# The Wiberg bond index and the valence sum rule

## Problem

A closed-shell determinant is expanded in an orthonormal basis of atom-centred functions. The Wiberg index $W_{AB}$ of two atoms is the sum of the squares of the density-matrix elements that connect them. The valence $V_A$ of an atom is the sum of its indices to all other atoms.

**(a)** Show that the density matrix obeys $P^2=2P$, and that $W_{AB}$ is unchanged by a rotation or hybridisation of the functions on each atom.

**(b)** Prove that $V_A$ is fixed by the block of $P$ that belongs to atom $A$.

**(c)** Express $V_A$ through the occupations of the natural atomic hybrids, and show that it cannot exceed the number of basis functions on $A$.

**(d)** Find the bond orbital behind each term of that expression, and recover the sum rule from the fluctuations of the atomic electron numbers.

**(e)** Evaluate the indices and the valence for the Hückel $\pi$ system of benzene.

## Premises and definitions

**Premise 1 (basis).** There are $M$ real, orthonormal spatial functions $\chi_\mu$, so that $\langle\chi_\mu|\chi_\nu\rangle=\delta_{\mu\nu}$.

**Premise 2 (partition).** Each function is assigned to one atom and to no other. We write $\mu\in A$ if $\chi_\mu$ belongs to atom $A$. The number of functions on $A$ is $m_A$, and $\sum_A m_A=M$.

**Premise 3 (state).** The $N$ electrons, with $N$ even, are described by a single Slater determinant. In it, $N/2$ real, orthonormal spatial orbitals

$$\psi_k=\sum_{\mu=1}^{M}C_{\mu k}\,\chi_\mu ,\qquad k=1,\dots,N/2,$$

are each occupied by two electrons of opposite spin.

The coefficients form a matrix $C$ with $M$ rows and $N/2$ columns. The superscript $\mathsf T$ denotes the transpose and $\mathbf 1$ a unit matrix. The density matrix is summed over both spins:

$$P_{\mu\nu}=2\sum_{k=1}^{N/2}C_{\mu k}C_{\nu k},\qquad P=2CC^{\mathsf T}. \tag{1}$$

Its diagonal element $P_{\mu\mu}$ is the mean number of electrons in $\chi_\mu$. The population of an atom, the Wiberg index and the valence are defined by

$$Q_A=\sum_{\mu\in A}P_{\mu\mu},\qquad W_{AB}=\sum_{\mu\in A}\sum_{\nu\in B}P_{\mu\nu}^2,\qquad V_A=\sum_{B\ne A}W_{AB}. \tag{2}$$

Thus $Q_A$ counts electrons and is not the net charge. The symbol $P_{\mu\nu}^2$ means the square of an element, whereas $(P^2)_{\mu\nu}$ means an element of the squared matrix. The middle definition is also used with $B=A$; the one-centre quantity $W_{AA}$ is excluded from the valence.

## (a) Idempotency and invariance

### Step 1. The density matrix obeys $P^2=2P$

By Premise 1 the overlap of two occupied orbitals is

$$\langle\psi_k|\psi_l\rangle=\sum_{\mu,\nu}C_{\mu k}C_{\nu l}\,\delta_{\mu\nu}=(C^{\mathsf T}C)_{kl}.$$

By Premise 3 this overlap equals $\delta_{kl}$, so $C^{\mathsf T}C=\mathbf 1$. Squaring (1) then gives

$$P^2=4C\,(C^{\mathsf T}C)\,C^{\mathsf T}=4CC^{\mathsf T}=2P. \tag{3}$$

Equation (1) also shows that $P$ is symmetric. Hence $P/2$ is an orthogonal projector. It projects onto the occupied space: $PC=2C$, and any column $v$ with $Pv=2v$ can be written as $v=C(C^{\mathsf T}v)$, a combination of occupied orbitals.

A trace is unchanged by a cyclic permutation of its factors, so

$$\sum_A Q_A=\operatorname{tr}P=2\operatorname{tr}(C^{\mathsf T}C)=N. \tag{4}$$

The first equality uses Premise 2. The populations therefore account for every electron once.

### Step 2. The index as a trace

Let $P^{AB}$ be the block of $P$ with rows on $A$ and columns on $B$. It has $m_A$ rows and $m_B$ columns, and the symmetry of $P$ gives $P^{BA}=(P^{AB})^{\mathsf T}$. Writing $P_{\mu\nu}^2=P_{\mu\nu}P_{\nu\mu}$ in (2) yields

$$Q_A=\operatorname{tr}P^{AA},\qquad W_{AB}=\operatorname{tr}\left(P^{AB}P^{BA}\right). \tag{5}$$

It follows that $W_{AB}=W_{BA}$. As a sum of squares, $W_{AB}$ is non-negative, and it vanishes precisely when the whole block $P^{AB}$ vanishes. The index is insensitive to the signs of the individual elements.

### Step 3. Invariance

First mix the occupied orbitals among themselves, $C\to CO$, with an orthogonal matrix $O$. Then

$$P\to 2COO^{\mathsf T}C^{\mathsf T}=P.$$

Every real orthonormal set of orbitals that spans the occupied space, localised or delocalised, thus gives the same indices.

Next mix the basis functions on each atom among themselves:

$$\chi'_\nu=\sum_{\mu\in A}\chi_\mu\,(U_A)_{\mu\nu},\qquad \nu\in A,$$

with an orthogonal matrix $U_A$ for each atom. This covers a rotation of a set of $p$ functions and the formation of orthonormal hybrids. The rows of $C$ on atom $A$ are multiplied from the left by $U_A^{\mathsf T}$, so the blocks become $P'^{AB}=U_A^{\mathsf T}P^{AB}U_B$. From (5),

$$W'_{AB}=\operatorname{tr}\left(U_A^{\mathsf T}P^{AB}U_BU_B^{\mathsf T}P^{BA}U_A\right)=\operatorname{tr}\left(P^{AB}P^{BA}\right)=W_{AB}. \tag{6}$$

Here we used $U_BU_B^{\mathsf T}=\mathbf 1$, the cyclic property of the trace and $U_AU_A^{\mathsf T}=\mathbf 1$. In the same way $Q'_A=\operatorname{tr}(U_A^{\mathsf T}P^{AA}U_A)=Q_A$. Populations, indices and valences therefore depend on the space spanned by the functions of each atom, and not on the choice of axes within that space.

## (b) The sum rule

### Step 4. One basis function

Take the diagonal element $\mu\mu$ of (3). The symmetry of $P$ turns the left side into a sum of squares:

$$(P^2)_{\mu\mu}=\sum_{\nu=1}^{M}P_{\mu\nu}P_{\nu\mu}=\sum_{\nu=1}^{M}P_{\mu\nu}^2=2P_{\mu\mu}. \tag{7}$$

The squares of the elements in any row of $P$ thus add up to twice the diagonal element of that row.

### Step 5. One atom

Let $\mu$ lie on $A$. By Premise 2 each index $\nu$ in (7) lies either on $A$ or on one other atom $B$, so the sum splits without omission or double counting:

$$\sum_{\nu\in A}P_{\mu\nu}^2+\sum_{B\ne A}\sum_{\nu\in B}P_{\mu\nu}^2=2P_{\mu\mu}.$$

Now sum over all $\mu\in A$. By (2) the first term becomes $W_{AA}$, the second becomes $V_A$, and the right side becomes $2Q_A$. Moving $W_{AA}$ to the right gives the **valence sum rule**

$$\boxed{\,V_A=\sum_{B\ne A}W_{AB}=2Q_A-\sum_{\mu,\nu\in A}P_{\mu\nu}^2\,} \tag{8}$$

The double sum runs over ordered pairs. It contains each diagonal element of $P^{AA}$ once, and both $P_{\mu\nu}$ and $P_{\nu\mu}$ for $\mu\ne\nu$.

The sum over $B$ in (8) is built from the elements that connect $A$ with other atoms, while the right side is built from the block $P^{AA}$. Two closed-shell determinants with the same block $P^{AA}$ therefore give atom $A$ the same valence. If one index $W_{AB}$ is larger in the first of them, the remaining indices of $A$ are together smaller by the same amount.

Summing (8) over all atoms counts every pair of atoms twice. With (4), the total of all bond indices is

$$\sum_{A<B}W_{AB}=\frac12\sum_A V_A=N-\frac12\sum_A W_{AA}. \tag{9}$$

## (c) Natural atomic hybrids and the upper bound

### Step 6. Diagonalising the atomic block

The block $P^{AA}$ is real and symmetric. By the spectral theorem it has $m_A$ orthonormal eigenvectors $u_i$ with real eigenvalues $n_i$:

$$P^{AA}u_i=n_i\,u_i,\qquad i=1,\dots,m_A.$$

We define the **natural atomic hybrids** of $A$ as the functions $\sum_{\mu\in A}(u_i)_\mu\chi_\mu$. The eigenvalue $n_i$ is the occupation of hybrid $i$.

The eigenvectors are the columns of an orthogonal matrix, which may serve as $U_A$ in Step 3. By (6) this change of basis leaves $Q_A$ and all the indices unaltered. In the new basis the atomic block is diagonal, so

$$Q_A=\sum_{i=1}^{m_A}n_i,\qquad W_{AA}=\sum_{i=1}^{m_A}n_i^2 .$$

Insertion into (8) gives the second form of the sum rule:

$$\boxed{\,V_A=\sum_{i=1}^{m_A}n_i\,(2-n_i)\,} \tag{10}$$

If some occupations are degenerate, the corresponding hybrids can be mixed freely. The result (10) is unaffected, since it contains the eigenvalues and not the eigenvectors.

### Step 7. The range of the occupations

Extend $u_i$ to a column $h_i$ of length $M$ by placing zeros on all other atoms. The part of $Ph_i$ that lies on $A$ is $P^{AA}u_i=n_iu_i$. Call the remainder $b_i$:

$$Ph_i=n_ih_i+b_i. \tag{11}$$

The column $b_i$ vanishes on $A$, so $h_j^{\mathsf T}b_i=0$ for all $i$ and $j$. Its components are the density-matrix elements between hybrid $i$ and the functions of the other atoms.

Evaluate $h_i^{\mathsf T}P^2h_j$ in two ways. From the symmetry of $P$ and (11),

$$h_i^{\mathsf T}P^2h_j=(Ph_i)^{\mathsf T}(Ph_j)=n_i^2\,\delta_{ij}+b_i^{\mathsf T}b_j .$$

From (3) and (11),

$$h_i^{\mathsf T}P^2h_j=2\,h_i^{\mathsf T}Ph_j=2n_i\,\delta_{ij}.$$

Equating the two expressions gives

$$b_i^{\mathsf T}b_j=n_i(2-n_i)\,\delta_{ij}. \tag{12}$$

For $j=i$ the left side is the sum of the squared elements that connect hybrid $i$ to the other atoms. The sum rule thus holds hybrid by hybrid: each term of (10) is the share of one hybrid in the valence. A sum of squares cannot be negative, so $n_i(2-n_i)\ge0$, which means

$$0\le n_i\le2. \tag{13}$$

### Step 8. The bound on the valence

Complete the square in each term, $n_i(2-n_i)=1-(1-n_i)^2$. By (13) each term lies between 0 and 1. It is 0 for an empty or a doubly occupied hybrid, and 1 for a hybrid with $n_i=1$. Summing the $m_A$ terms gives

$$V_A=m_A-\sum_{i=1}^{m_A}(1-n_i)^2 , \tag{14}$$

and hence

$$\boxed{\,0\le V_A\le m_A\,} \tag{15}$$

The valence cannot exceed the number of basis functions on the atom. The upper limit is reached precisely when every $n_i$ equals 1, that is, when $P^{AA}=\mathbf 1$. The lower limit is reached precisely when every $n_i$ is 0 or 2.

Three consequences follow.

**A bound on a single index.** For $B\ne A$, the index $W_{AB}$ is one of the non-negative terms of both $V_A$ and $V_B$. Therefore $W_{AB}\le\min(m_A,m_B)$.

**A bound at given population.** Let $\bar n=Q_A/m_A$ be the mean occupation. The deviations $n_i-\bar n$ sum to zero, so $\sum_i n_i^2=m_A\bar n^2+\sum_i(n_i-\bar n)^2$. Equation (10) becomes

$$V_A=Q_A\left(2-\frac{Q_A}{m_A}\right)-\sum_{i=1}^{m_A}(n_i-\bar n)^2 . \tag{16}$$

At a given population the valence is thus at most $Q_A(2-Q_A/m_A)$, and it takes this value when all hybrids are equally occupied.

**The octet count.** Let an atom carry one $s$ and three $p$ functions, so that $m_A=4$ and $V_A\le4$. Suppose that $p$ of its hybrids have occupation 1 and the other $4-p$ have occupation 2. Then $Q_A=p+2(4-p)=8-p$, while (10) gives $V_A=p$. Under this supposition $V_A=8-Q_A$.

Compared with the largest valence that (16) allows at each population, $Q_A(2-Q_A/4)$ for $m_A=4$, the octet count lies lower at $Q_A=5$, 6 and 7, where the hybrids are unequally occupied. The points of the octet count meet the curve only at $Q_A=4$ and $Q_A=8$, where all four occupations are equal. The curve itself reaches the overall bound $V_A=4$ only at half filling, $Q_A=4$.

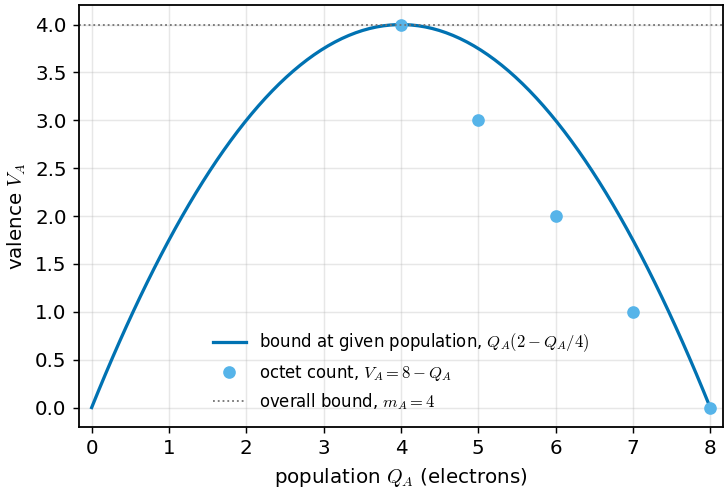

## (d) Bond orbitals and number fluctuations

### Step 9. The partner of a hybrid

If $n_i=2$, equation (12) gives $b_i=0$, and (11) reads $Ph_i=2h_i$. By Step 1 the hybrid is then itself an occupied orbital, a lone pair on $A$. If $n_i=0$, then $Ph_i=0$, and the hybrid is orthogonal to the occupied space.

For $0<n_i<2$ define the partner

$$g_i=\frac{b_i}{\sqrt{n_i(2-n_i)}} .$$

By (12) the partners are orthonormal, and they lie entirely on the other atoms. To find the action of $P$ on them, write $b_i=Ph_i-n_ih_i$ and use (3):

$$Pb_i=2Ph_i-n_iPh_i=(2-n_i)(n_ih_i+b_i).$$

Division by $\sqrt{n_i(2-n_i)}$ gives

$$Pg_i=\sqrt{n_i(2-n_i)}\;h_i+(2-n_i)\,g_i .$$

Together with (11), this shows that $P$ maps the plane spanned by $h_i$ and $g_i$ into itself. In that plane it is represented by

$$\begin{pmatrix}n_i&\sqrt{n_i(2-n_i)}\\ \sqrt{n_i(2-n_i)}&2-n_i\end{pmatrix}.$$

This matrix has trace 2 and determinant 0, so its eigenvalues are 2 and 0. The normalised eigenvector for the eigenvalue 2 is

$$\phi_i=\sqrt{\frac{n_i}{2}}\;h_i+\sqrt{1-\frac{n_i}{2}}\;g_i , \tag{17}$$

as multiplication by the matrix confirms. Since $P\phi_i=2\phi_i$, it lies in the occupied space. The different $\phi_i$ are orthonormal, so by Step 3 they may be chosen as occupied orbitals of the determinant without changing $P$.

Each partly occupied hybrid therefore forms one doubly occupied bond orbital with a partner on the rest of the molecule. If $w_i=n_i/2$ is the weight of that orbital on $A$, its contribution to the valence is $4w_i(1-w_i)$. An equally shared pair contributes 1, and the contribution falls to 0 as the pair moves wholly to either side. The partner may extend over several atoms, which then divide this contribution among their indices with $A$.

### Step 10. The sum rule from the fixed electron number

Let $\Pi_A$ be the diagonal matrix with 1 for $\mu\in A$ and 0 elsewhere. The operator $\hat N_A$, which counts the electrons on $A$, is the sum of this projector over all electrons. The operators of different atoms commute, because their projectors do. For $A\ne B$ define the generating function

$$Z(s,t)=\left\langle e^{\,s\hat N_A+t\hat N_B}\right\rangle ,$$

where the brackets denote the expectation value in the determinant.

The exponential multiplies every basis function on $A$ by $e^s$ and every basis function on $B$ by $e^t$. It thus turns the determinant with coefficients $C$ into one with coefficients $DC$, where

$$D=\mathbf 1+(e^s-1)\Pi_A+(e^t-1)\Pi_B .$$

The overlap of two Slater determinants is the determinant of the overlaps of their spin orbitals. Here that matrix consists of two equal blocks, one for each spin. With $K_A=C^{\mathsf T}\Pi_AC$,

$$Z=\left[\det\left(C^{\mathsf T}DC\right)\right]^2=\left[\det(\mathbf 1+X)\right]^2,\qquad X=(e^s-1)K_A+(e^t-1)K_B .$$

For small $s$ and $t$,

$$\ln Z=2\operatorname{tr}\ln(\mathbf 1+X)=2\operatorname{tr}X-\operatorname{tr}X^2+\dots$$

The required traces follow from (1), (5) and the cyclic property:

$$\operatorname{tr}K_A=\tfrac12Q_A,\qquad \operatorname{tr}(K_AK_B)=\tfrac14\operatorname{tr}(\Pi_AP\,\Pi_BP)=\tfrac14W_{AB}.$$

The second formula also holds for $B=A$. Using $e^s-1=s+s^2/2+\dots$, and likewise for $t$, we obtain through second order

$$\ln Z=sQ_A+tQ_B+\frac{s^2}{2}\left(Q_A-\frac{W_{AA}}{2}\right)+\frac{t^2}{2}\left(Q_B-\frac{W_{BB}}{2}\right)-\frac{st}{2}W_{AB}+\dots$$

The first derivatives of $\ln Z$ at the origin are the mean electron numbers, and the second derivatives are their variances and covariance. Hence

$$\operatorname{Var}(\hat N_A)=Q_A-\tfrac12W_{AA},\qquad \operatorname{Cov}(\hat N_A,\hat N_B)=-\tfrac12W_{AB}. \tag{18}$$

The sum of the operators $\hat N_B$ over all atoms has the sharp value $N$, so its covariance with $\hat N_A$ is zero:

$$\operatorname{Var}(\hat N_A)+\sum_{B\ne A}\operatorname{Cov}(\hat N_A,\hat N_B)=0 .$$

Inserting (18) and multiplying by 2 gives $2Q_A-W_{AA}-V_A=0$, which is (8) again. It also gives

$$V_A=2\operatorname{Var}(\hat N_A). \tag{19}$$

The valence is twice the variance of the number of electrons on the atom. The sum rule states that every fluctuation of this number is balanced by an opposite fluctuation on the other atoms.

### Range of validity

Equations (8), (10), (15) and (19) hold under Premises 1 to 3: a finite real orthonormal basis, a partition of that basis, and a closed-shell single determinant. The number $m_A$ in the bound is the number of functions assigned to $A$ in that basis. No Hamiltonian entered the proof, so the orbitals need not solve any particular eigenvalue problem. The label $A$ served to name a subset of the basis, so the results hold equally when $A$ is a group of atoms.

## (e) Numerical illustration: the $\pi$ system of benzene

**Model.** Number the carbon atoms $r=0,\dots,5$ around the ring, with labels taken modulo 6. Each carries one $p$ function perpendicular to the ring, and the six functions are taken as orthonormal and equally oriented. The Hückel matrix has the diagonal element $\alpha$, the element $\beta$ between neighbours, and zeros elsewhere. Both $\alpha$ and $\beta$ are assumed model parameters, with $\beta<0$. There are $N=6$ electrons, and $m_A=1$ for every atom. The results below are the $\pi$ indices and $\pi$ valences of this model.

**Orbitals.** The eigenvalue equation for the coefficients $c_r$ is

$$\alpha c_r+\beta\,(c_{r-1}+c_{r+1})=\varepsilon\,c_r .$$

By the addition theorems, both $c_r=\cos\theta r$ and $c_r=\sin\theta r$ satisfy $c_{r-1}+c_{r+1}=2c_r\cos\theta$. Closure of the ring requires $\theta=\ell\pi/3$ with integer $\ell$, so

$$\varepsilon_\ell=\alpha+2\beta\cos\frac{\ell\pi}{3},\qquad \ell=0,1,2,3 .$$

The sine vanishes at every site for $\ell=0$ and $\ell=3$, which leaves six orbitals. In ascending order the levels are $\alpha+2\beta$, $\alpha+\beta$ (twice), $\alpha-\beta$ (twice) and $\alpha-2\beta$. Six electrons fill the lowest three orbitals and form a closed shell, as Premise 3 requires. The normalised coefficients are

$$C_{r1}=\frac1{\sqrt6},\qquad C_{r2}=\frac1{\sqrt3}\cos\frac{\pi r}{3},\qquad C_{r3}=\frac1{\sqrt3}\sin\frac{\pi r}{3}.$$

They contain neither $\alpha$ nor $\beta$, so no values of these parameters are needed.

**Density matrix.** Equation (1) and the addition theorem for the cosine give

$$P_{rr'}=2\left[\frac16+\frac13\cos\frac{\pi(r-r')}{3}\right]=\frac13\left[1+2\cos\frac{\pi d}{3}\right],$$

where $d$ is the number of ring bonds on the shorter path between the two atoms. With one function per atom, each index is the square of a single element.

| Position | $d$ | Number of such atoms | $P_{rr'}$ | $W_{rr'}$ | Decimal value of $W_{rr'}$ |
|---|---|---|---|---|---|
| same atom | 0 | 1 | $1$ | $1$ | 1.0000 |
| ortho | 1 | 2 | $2/3$ | $4/9$ | 0.4444 |
| meta | 2 | 2 | $0$ | $0$ | 0 |
| para | 3 | 1 | $-1/3$ | $1/9$ | 0.1111 |

**The two sides of the sum rule.** Adding the indices of one carbon atom to its two ortho partners, its two meta partners and its para partner gives

$$V_A=2\cdot\frac49+2\cdot0+\frac19=\frac49+\frac49+\frac19=1 .$$

The atomic block is the single number $P_{rr}=1$. The right side of (8) is therefore $2\cdot1-1^2=1$. The one natural hybrid is the $p$ function itself, with $n=1$, and (10) gives $1\cdot(2-1)=1$. All three evaluations agree, and the valence reaches the bound $m_A=1$ of (15).

The two ortho bonds carry 88.9 per cent of the valence and the para pair carries 11.1 per cent. By (19) the variance of the number of $\pi$ electrons on one atom is $1/2$.

**The bond orbital.** For atom 0, the off-diagonal elements of its column of $P$ give the partner, and (17) gives the bond orbital:

$$g=\tfrac23\chi_1-\tfrac13\chi_3+\tfrac23\chi_5,\qquad \phi=\frac{\chi_0+g}{\sqrt2}.$$

Atom 0 thus shares one electron pair equally with a partner spread over three atoms. The squared coefficients of that partner are the three non-zero indices, and its normalisation is the sum rule.

**A block with two hybrids.** Treat the neighbouring atoms 0 and 1 as one group $G$, with $m_G=2$ and

$$P^{GG}=\begin{pmatrix}1&2/3\\2/3&1\end{pmatrix}.$$

Its natural hybrids are $(\chi_0\pm\chi_1)/\sqrt2$, with occupations $5/3$ and $1/3$. Equation (10) gives

$$V_G=\frac53\cdot\frac13+\frac13\cdot\frac53=\frac{10}{9}.$$

In the direct count, each of the two atoms has one ortho partner and one para partner outside the group, so $V_G=2(4/9+1/9)=10/9$ again. This value, 1.1111, lies below the bound $m_G=2$ by $2(2/3)^2=8/9$, as (14) requires.

**The whole ring.** There are six ortho pairs and three para pairs, so

$$\sum_{A<B}W_{AB}=6\cdot\frac49+3\cdot\frac19=3 .$$

Equation (9) gives the same value, $6-\tfrac12\cdot6=3$. The three $\pi$ electron pairs of the model thus produce a total bond index of 3, of which 2.667 lies in the six ring bonds and 0.333 in the three para pairs.